# Second-order quadrupole shifts of a rotor: limits and scaling

### At the Hamiltonian: what is assumed

Take a rigid symmetric top in one vibronic state and in no external field. One nucleus of spin $I\ge1$ lies on the symmetry axis $\mathbf n$, in an axially symmetric field gradient $q=\partial^2V/\partial z^2$. Other hyperfine couplings are omitted. Energies are divided by $h$ and angular momenta by $\hbar$, and $\chi=eQq/h$, where $Q$ is the spectroscopic quadrupole moment. With $X=I(I+1)$ and rotational constants $A$ and $B$,

$$H=B\mathbf J^2+(A-B)K^2+H_Q,\qquad H_Q=g\left(u^2-\frac X3\right),\qquad u=\mathbf I\cdot\mathbf n,\qquad g=\frac{3\chi}{4I(2I-1)}. \tag{1}$$

Both $\mathbf F=\mathbf J+\mathbf I$ and $K=\mathbf J\cdot\mathbf n$ commute with $H$. We take $K\ge0$; the linear rotor is the case $K=0$. Each pair $F,K$ defines a finite block in which $J$ runs from $\max(K,|F-I|)$ to $F+I$.

The numbers refer to a model of the CF₃I kind, with the quadrupolar nucleus in the place of iodine. Its assumed parameters are $I=5/2$, $B$ = 1500 MHz and $\chi$ = −2000 MHz. All numerical results belong to this model.

### At "of order $\chi^2/B$": what dimensions fix

The term $(A-B)K^2$ is constant within a block, so $A$ drops out of every shift. Two frequencies remain, and a shift must be $B$ times a function of the quantum numbers and of

$$\lambda=\chi/B.$$

The term of order $k$ in $H_Q$ is therefore proportional to $\chi^k/B^{k-1}$. Halving $B$ leaves the first order unchanged, doubles the second and quadruples the third. The second order is independent of the sign of $\chi$. In the model, $\lambda$ = −1.33 and $\chi^2/B$ = 2667 MHz. Whether such a $\lambda$ is small depends on numerical coefficients that dimensions do not supply.

### At the selection rule: why $J+1$ needs $K\ne0$

Since $\mathbf n$ is a vector, $u$ changes $J$ by at most one. Write $C=F(F+1)-X-J(J+1)$. The Wigner–Eckart theorem gives the diagonal element $a_J$ of $u$ and the element $b_J$ between $J$ and $J+1$, which we choose positive:

$$a_J=\frac{KC}{2J(J+1)},$$

$$b_J^2=\left[1-\frac{K^2}{(J+1)^2}\right]\frac{(F+I+J+2)(I+J-F+1)(F+J-I+1)(F+I-J)}{4(2J+1)(2J+3)}. \tag{2}$$

Here $a_J=0$ for $K=0$, and any $b_J$ that leads out of the block is zero. Squaring this tridiagonal matrix gives the elements of $H_Q$:

$$V_{JJ}=g\left(a_J^2+b_J^2+b_{J-1}^2-\frac X3\right),\qquad V_{J+1,J}=g\,b_J(a_J+a_{J+1}),\qquad V_{J+2,J}=g\,b_Jb_{J+1}. \tag{3}$$

The diagonal element is the first-order shift $E^{(1)}$. A change of $J$ by two takes two off-diagonal steps. A change by one takes one off-diagonal step and one diagonal step, and the diagonal step is proportional to $K$.

The gaps from $J$ to $J+1$ and $J+2$ are $2B(J+1)$ and $2B(2J+3)$. When the elements (3) are small against the gaps, nondegenerate perturbation theory gives

$$E^{(2)}=-D_1(J)-D_2(J)+D_1(J-1)+D_2(J-2),$$

$$D_1(J)=\frac{g^2b_J^2(a_J+a_{J+1})^2}{2B(J+1)},\qquad D_2(J)=\frac{g^2b_J^2b_{J+1}^2}{2B(2J+3)}. \tag{4}$$

Terms that refer to a state outside the block are omitted. Each $D$ lowers one level and raises another by the same amount, so the second-order shifts of a block sum to zero.

### At $J=0$: the coefficient and its first corrections

For $J=0$ we have $K=0$ and $F=I$, and the level is linked to even $J$. Equation (2) gives $b_0^2=X/3$ and $b_1^2=(2I-1)(2I+3)/15$, so $V_{00}=0$. Put $V_{20}^2=s\chi^2$, $V_{22}=d\chi$ and $V_{42}^2=t\chi^2$. Then (3) yields

$$s=\frac{(I+1)(2I+3)}{80I(2I-1)},\qquad d=\frac{(2I-3)(2I+5)}{28I(2I-1)},\qquad t=\frac{9(I-1)(I+2)(2I-3)(2I+5)}{980I^2(2I-1)^2}.$$

The one term of (4) that survives is

$$E_0^{(2)}=-\frac{s\chi^2}{6B}=-\frac{\chi^2(I+1)(2I+3)}{480\,B\,I(2I-1)}. \tag{5}$$

To go further, let $\varepsilon=E_0/B$ and eliminate the amplitudes of $J=2,4,\dots$ from the eigenvalue equation:

$$\varepsilon=-\frac{s\lambda^2}{6+d\lambda-\varepsilon-t\lambda^2/[20+O(\lambda)]}.$$

Inserting $\varepsilon\simeq-s\lambda^2/6$ on the right and expanding gives

$$E_0=-\frac{s\chi^2}{6B}\left[1-\frac{d}{6}\lambda+\left(\frac{d^2-s}{36}+\frac{t}{120}\right)\lambda^2+O(\lambda^3)\right]. \tag{6}$$

The sign of $\chi$ first enters through the relative correction $-d\lambda/6$. For $I=3/2$ both $d$ and $t$ vanish, and the leading relative correction is $-s\lambda^2/36$.

For $I=5/2$, $s=7/200$ and $d=1/14$. In the model the second, third and fourth orders are -15.556, -0.247 and 0.020 MHz. Their sum is -15.782 MHz, and diagonalising the block gives -15.781 MHz.

### At the spin factor: small and large $I$

The pole of (5) at $I=1/2$ lies outside the premises. For that spin $u^2=X/3$ identically, and there is no quadrupole operator. For $I\ge1$,

$$80s=1+\frac{3(2I+1)}{I(2I-1)}=1+\frac3I+O(I^{-2}).$$

This factor falls monotonically, through 10, 5 and 14/5 at $I=1$, $3/2$ and $5/2$, towards 1. At fixed $\chi$ and $B$ the shift (5) thus tends to $-\chi^2/(480B)$.

The limit is that of a classical spin. With $u=I\cos\beta$ and large $I$, $H_Q$ becomes $(\chi/4)P_2(\cos\beta)$, where $P_2$ is the Legendre polynomial. Its mean square over the sphere is $\chi^2/80$, and division by the gap $6B$ returns the same magnitude.

### At $B\to0$: what replaces the divergence

For $|\lambda|\to\infty$ at fixed $I$, diagonalise $H_Q$ first and treat $B\mathbf J^2$ as the perturbation. Keep $K=0$ and $F=I$, and use the eigenstates of $u$, with eigenvalues $\Omega=-I,\dots,I$. Their quadrupole energies are $g(\Omega^2-X/3)$.

Since $\mathbf F\cdot\mathbf n=\Omega$, the operator $\mathbf J^2=(\mathbf F-\mathbf I)^2$ has diagonal elements $2X-2\Omega^2$. Its ladder terms give $-[X-\Omega(\Omega+1)]$ between $\Omega$ and $\Omega+1$, with a suitable choice of phases. Every row sums to zero, so $J=0$ is the state with equal amplitudes for all $\Omega$.

For $I=5/2$, the symmetric combinations of $\pm\Omega$ with $|\Omega|=5/2,\,3/2,\,1/2$ give

$$\frac HB=\begin{pmatrix}5+\lambda/4&-5&0\\-5&13-\lambda/20&-8\\0&-8&8-\lambda/5\end{pmatrix}. \tag{7}$$

The last diagonal entry includes the element $-9$ between $\Omega=\pm1/2$. At $\lambda=0$ the eigenvalues are 0, 6 and 20, those of $J=0,2,4$. A real symmetric tridiagonal matrix with nonzero off-diagonal entries has no degenerate eigenvalues, so the lowest root continues the $J=0$ level for every real $\lambda$.

For $\chi<0$ and any $I\ge3/2$, the lowest states have $|\Omega|=I$, quadrupole energy $\chi/4$ and mean rotational energy $2IB$. An element $-2IB$ links them to $|\Omega|=I-1$, which lies higher by $3|\chi|/(4I)$ to leading order. Second-order perturbation theory in $B$ then gives

$$\frac{E_0}{B}=\frac\lambda4+2I+\frac{16I^3}{3\lambda}+O(\lambda^{-2}),\qquad\lambda\to-\infty. \tag{8}$$

The link is small against that gap when $|\lambda|\gg8I^2/3$. For $\chi>0$ and $I=5/2$, the lowest state of (7) has $|\Omega|=1/2$, with a link $-8B$ across a gap $3\chi/20$:

$$\frac{E_0}{B}=-\frac\lambda5+8-\frac{1280}{3\lambda}+O(\lambda^{-2}),\qquad\lambda\to+\infty.$$

As $B\to0$ the growth as $1/B$ therefore ends at a finite value, $\chi/4$ or $-\chi/5$ for this spin. The spin is then quantised along the molecular axis, and $J$ no longer labels the state.

### At "small": where the crossover lies

Consider two levels with a rotational gap $\gamma B$, a squared coupling $\sigma\chi^2$ and a difference $\delta\chi$ between the upper and lower first-order shifts. Measured from its own diagonal element, the lower level lies at

$$\frac B2\left[\gamma+\delta\lambda-\sqrt{(\gamma+\delta\lambda)^2+4\sigma\lambda^2}\right].$$

The square root has branch points at $\lambda=-\gamma/(\delta\pm2i\sqrt\sigma)$. The power series in $\lambda$ thus has the radius of convergence

$$\lambda_c=\frac{\gamma}{\sqrt{\delta^2+4\sigma}}. \tag{9}$$

For $J=0$, set $\gamma=6$, $\delta=d$ and $\sigma=s$. For $I=1$ and $I=3/2$ the even-$J$ block has just two levels, and the radii are 8 and 12. For larger spins we take the two-level value (9) as the definition of the crossover. It is 15.8 for $I=5/2$ and tends to 25.6 as $I\to\infty$.

The crossover $\lambda_c$ separates the ranges of the two expansions, as the plot of $-E_0/B$ against $|\lambda|$ shows for $I=5/2$ and $\chi<0$. Well below $\lambda_c$ = 15.8 the lowest root of (7) follows the second-order shift (5) and grows as $\lambda^2$. Well above it the root joins the strong-coupling form (8) and grows only linearly, so that (5) increasingly overestimates the shift.

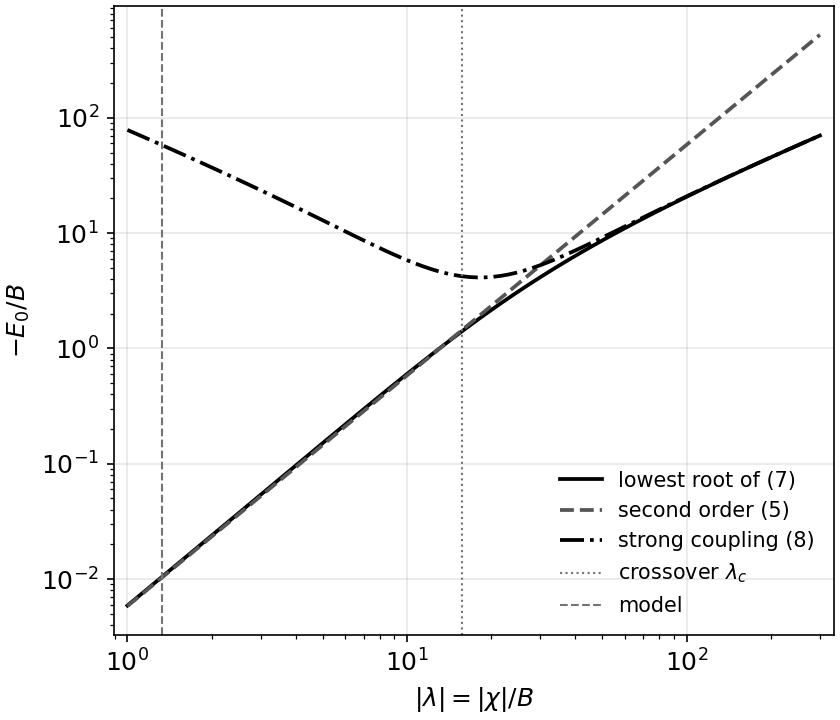

The model has $|\lambda|/\lambda_c$ = 0.085, so it is on the weak-coupling side although $|\chi|$ exceeds $B$. At the same $\chi$, the crossover would require $B$ = 127 MHz. The table follows $E_0/B$ through the crossover for $I=5/2$.

| $\lambda$ | Second order (5) | Strong coupling (8) | Lowest root of (7) |
|---|---|---|---|
| −1 | −0.00583 | −78.6 | −0.00590 |
| −4 | −0.0933 | −16.8 | −0.0965 |
| −16 | −1.49 | −4.21 | −1.45 |
| −64 | −23.9 | −12.3 | −12.0 |
| −256 | −382 | −59.3 | −59.3 |

For $K=1$ the levels $J=1$ and $J=2$ are linked across the smaller gap $\gamma=4$. With $I=5/2$ and $F=3/2$, equations (3) and (9) give an earlier crossover, $\lambda_c$ = 10.8.

### At large $J$: the two channels compared

Let $J\to\infty$ at fixed $m=F-J$ and fixed $\cos\theta=K/J<1$. With $p(m)=X-m(m-1)$, equation (2) becomes

$$a_J\to m\cos\theta,\qquad b_J^2\to\tfrac14p(m)\sin^2\theta.$$

The elements (3) stay bounded while the gaps grow in proportion to $J$, so the expansion parameter becomes $\lambda/J$. The first-order shift tends to $g(m^2-X/3)P_2(\cos\theta)$.

Raising $J$ by one at fixed $F$ lowers $m$ by one. The upward and downward terms of (4) therefore combine through

$$p(m)(2m-1)^2-p(m+1)(2m+1)^2=2m(8m^2+1-4X),$$

$$p(m)p(m-1)-p(m+1)p(m+2)=4m(2X-2m^2-1).$$

The result is

$$E^{(2)}=-\frac{g^2m}{16BJ}\Big[4\sin^2\theta\cos^2\theta\,(8m^2+1-4X)+\sin^4\theta\,(2X-2m^2-1)\Big]+O(J^{-2}). \tag{10}$$

The first term comes from $\Delta J=\pm1$ and the second from $\Delta J=\pm2$. Both are odd in $m$, whereas the limiting first-order shift is even.

For $m=I$ the ratio of the first term to the second is $4(2I-1)\cot^2\theta$, which is of order $K^2/J^2$ at small $K/J$. The channels are equal at $K/J=1/\sqrt{8I-3}$, or 0.243 for $I=5/2$. Above that value $\Delta J=1$ dominates.

At the end point $K=J$ no lower level exists in the block, and $b_J^2\simeq p(m)/(2J)$. The shift then decays faster:

$$E^{(2)}=-\frac{g^2p(m)(2m-1)^2}{4BJ^2}+O(J^{-3}).$$

For $K=0$ and $m=I$, the leading term of (10) is $-9\chi^2/[256I(2I-1)BJ]$. In the model at $J$ = 20 it gives −0.469 MHz, against −0.497 MHz from (4). Its magnitude falls to a chosen resolution of 0.1 MHz near $J$ = 94.

### At the centroid: what averaging leaves

For $K=0$, average the shifts over $F$ with weights $2F+1$. This average is a trace and can be taken in the uncoupled basis. The first order drops out, because the spin factor of $H_Q$ is traceless.

In second order the spin trace gives $s\chi^2$. The rotor factor for $J\to J'$ is $(2J'+1)\begin{pmatrix}J&2&J'\\0&0&0\end{pmatrix}^2$, which for $J'=J\pm2$ equals

$$w_+=\frac{3(J+1)(J+2)}{2(2J+1)(2J+3)},\qquad w_-=\frac{3J(J-1)}{2(2J+1)(2J-1)}.$$

Dividing by the gaps gives

$$\overline{E^{(2)}}=-\frac{s\chi^2}{B}\left[\frac{w_+}{4J+6}-\frac{w_-}{4J-2}\right]=-\frac{3s\chi^2}{2B(2J-1)^2(2J+3)^2}. \tag{11}$$

This reduces to (5) at $J=0$. At large $J$ the centroid shift falls as $J^{-4}$, while the leading term (10) of a single component falls as $J^{-1}$.

### At the lowest levels: the model in numbers

All shifts in the table are in MHz. The last column is the shift found by diagonalising the block built from (3), less the first-order shift. It differs from the sum of the two preceding columns by the third and higher orders.

| $J$ | $K$ | $F$ | $E^{(1)}$ | $-D_1$ | $-D_2$ | All orders beyond the first |
|---|---|---|---|---|---|---|
| 0 | 0 | 5/2 | 0 | 0 | -15.56 | -15.78 |
| 1 | 0 | 3/2 | 280.0 | 0 | -1.44 | -1.45 |
| 1 | 0 | 5/2 | -320.0 | 0 | -5.55 | -5.44 |
| 1 | 0 | 7/2 | 100.0 | 0 | -7.71 | -7.87 |
| 1 | 1 | 3/2 | -140.0 | -21.00 | -0.96 | -21.36 |
| 1 | 1 | 5/2 | 160.0 | -6.00 | -3.70 | -10.17 |
| 1 | 1 | 7/2 | -50.0 | -11.25 | -5.14 | -16.49 |

In each $K=1$ row the link to $J+1$ contributes more than the link to $J+2$.

A first-order reading of the $J=1\leftarrow0$, $K=0$ triplet misjudges both constants. By (11), its centroid lies at $2B+8s\chi^2/(75B)$ through second order. Equating that to $2B$ overestimates $B$ by 4.98 MHz, a relative error of order $\lambda^2$.

The $F=5/2$ component lies $3\chi/10$ from the $F=3/2$ component in first order. Applying this relation to the interval that includes the second-order shifts returns an apparent $\chi$ of -2013.7 MHz in place of −2000 MHz, a relative error of order $\lambda$.